# Appendix: Shot-to-thermal crossover of an ideal junction

## Model and conventions

A Schottky junction on n-type GaAs is modelled as a barrier crossed by two opposing streams of electrons. Electrons passing from the semiconductor into the metal carry the forward current $I_f$. Those passing from the metal into the semiconductor carry the reverse current, of magnitude $I_r$. With $q>0$ the elementary charge and $V>0$ forward bias,

$$
I_f=I_0e^{v},\qquad I_r=I_0,\qquad v=\frac{qV}{kT},
$$

so that the mean current is

$$
I=I_f-I_r=I_0\left(e^{v}-1\right). \tag{A1}
$$

Four premises define the noise problem:

- Crossings within each stream are independent events at a constant mean rate, so their counts follow Poisson statistics.
- The two streams are independent of each other.
- Each crossing delivers the charge $q$ in a pulse much shorter than the inverse of any frequency considered.
- The junction voltage is held fixed, and the junction is the sole source of noise.

The spectral density $S_I$ is one-sided: its integral over positive frequencies $f$ is the variance of the current. In this convention a single Poisson stream of mean current $I_s$ has $S=2qI_s$.

## A wrong attempt

**The following argument is wrong, and so is its result.**

The forward stream has noise $2qI_f$ and the reverse stream has noise $2qI_r$. The streams flow in opposite directions, so their contributions are subtracted:

$$
S_I^{\text{wrong}}=2qI_f-2qI_r. \tag{A2}
$$

Equation (A1) then gives

$$
S_I^{\text{wrong}}=2qI=2qI_0\left(e^{v}-1\right). \tag{A3}
$$

## The symptom

At $V=0$, equation (A3) gives zero noise. The unbiased junction is in thermal equilibrium and has the conductance

$$
G_0=\left.\frac{dI}{dV}\right|_{V=0}=\frac{qI_0}{kT}.
$$

For equilibrium and $hf\ll kT$, Nyquist's theorem requires $S_I=4kTG_0=4qI_0$, which is greater than zero.

Reverse bias exposes a second contradiction. For $V<0$ the current is negative, and (A3) gives a negative spectral density. A spectral density is the variance per unit bandwidth and cannot be negative.

## The faulty line

The fault is in (A2). Reversing the direction of a stream changes the sign of its current fluctuation, but the spectral density depends on the square of that fluctuation. For fluctuations $\delta I_f$ and $\delta I_r$,

$$
\left\langle(\delta I_f-\delta I_r)^2\right\rangle
=\left\langle\delta I_f^2\right\rangle+\left\langle\delta I_r^2\right\rangle
-2\left\langle\delta I_f\,\delta I_r\right\rangle .
$$

The minus sign survives in the cross term alone, and independence makes that term zero. The means subtract while the variances add.

## The mended derivation

Let $N_f$ and $N_r$ be the numbers of forward and reverse crossings in a time window $\tau$. The net charge transferred is $Q=q(N_f-N_r)$. A Poisson count has a variance equal to its mean, so

$$
\langle Q\rangle=(I_f-I_r)\tau,
$$

$$
\operatorname{Var}Q=q^2\left(\frac{I_f\tau}{q}+\frac{I_r\tau}{q}\right)=q(I_f+I_r)\tau. \tag{A4}
$$

Counts in disjoint windows are independent, so the spectrum is flat over the frequencies admitted by the short-pulse premise. Take $\tau$ long compared with the pulse duration. Averaging the current over the window multiplies its spectrum by $[\sin(\pi f\tau)/(\pi f\tau)]^2$, which gives

$$
\frac{\operatorname{Var}Q}{\tau^2}
=S_I\int_0^\infty\left[\frac{\sin(\pi f\tau)}{\pi f\tau}\right]^2df
=\frac{S_I}{2\tau}.
$$

Hence $S_I=2\operatorname{Var}Q/\tau$. Inserting (A4), with $I_f=I+I_0$ and $I_r=I_0$, yields

$$
S_I=2q(I_f+I_r)=2q(I+2I_0)=2qI_0\left(e^{v}+1\right).
$$

Since $(e^v+1)/(e^v-1)=\coth(v/2)$, this is

$$
\boxed{S_I=2q(I+2I_0)=2qI\coth\!\left(\frac{qV}{2kT}\right)} \tag{A5}
$$

with the hyperbolic form read as a limit at $V=0$.

The limits follow directly:

- At zero bias, $S_I=4qI_0=4kTG_0$, as Nyquist's theorem requires.
- For $qV\gg kT$, the forward stream dominates and $S_I\to2qI$.
- For $-qV\gg kT$, the forward stream vanishes, $I\to-I_0$, and $S_I\to2qI_0=2q|I|$.

## Size of the error

Subtracting (A3) from (A5) gives the absolute error,

$$
S_I-S_I^{\text{wrong}}=4qI_0=4kTG_0,
$$

which is the same at every bias. The slip therefore removes an amount equal to the zero-bias thermal noise. Relative to the correct value, the missing part is

$$
\varepsilon=\frac{S_I-S_I^{\text{wrong}}}{S_I}
=\frac{2}{e^v+1}=1-\tanh\frac{v}{2}. \tag{A6}
$$

For the model detector at 300 K, take an assumed saturation current $I_0=$ 5 μA. Its zero-bias resistance is $1/G_0=$ 5.17 kΩ. The table compares the two results.

| $V$ (mV) | $I$ (μA) | Wrong $S_I$ (pA²/Hz) | Correct $S_I$ (pA²/Hz) | $\varepsilon$ |
|---:|---:|---:|---:|---:|
| −50 | −4.28 | −1.37 | 1.83 | 1.75 |
| 0 | 0 | 0 | 3.20 | 1 |
| 10 | 2.36 | 0.757 | 3.96 | 0.809 |
| 100 | 234 | 75.1 | 78.3 | 0.0409 |

Solving (A6) for the bias gives $V=(kT/q)\ln(2/\varepsilon-1)$. The relative error falls to 1/10 at a forward bias of 76.1 mV. At the detector's operating point, $V=0$, the whole noise is missing.

The wrong result lies below the correct one by the same amount at every bias, crosses zero at $V=0$ and turns negative under reverse bias, while the correct spectral density stays positive. Both are plotted against $V$ for the model detector, with $T=$ 300 K and $I_0=$ 5 μA held fixed.

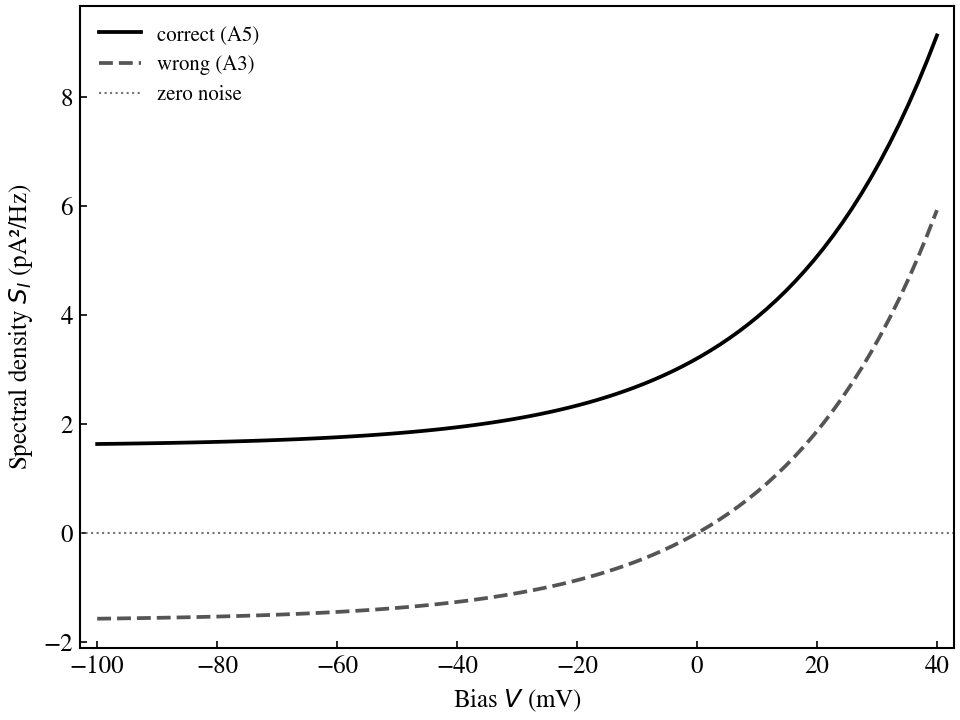

The consequence for detection follows from the curvature of (A1). Apply a small signal $V_p\cos\omega t$ with $qV_p\ll kT$, and let the current follow (A1) instantaneously. To leading order, the rectified current and the absorbed power are

$$
\Delta I=\frac{I_0}{4}\left(\frac{qV_p}{kT}\right)^2,\qquad
P=\frac{G_0V_p^2}{2},\qquad
\frac{\Delta I}{P}=\frac{q}{2kT}.
$$

In a low-frequency output bandwidth $B=$ 1 kHz, the correct rms noise current is $\sqrt{4qI_0B}=$ 56.6 pA. The absorbed power whose rectified current equals this noise is

$$
P_{\min}=\frac{2kT}{q}\sqrt{4qI_0B},
$$

or 2.93 pW for the model detector. The wrong result (A3) would set this power to zero and leave the detector with no noise floor.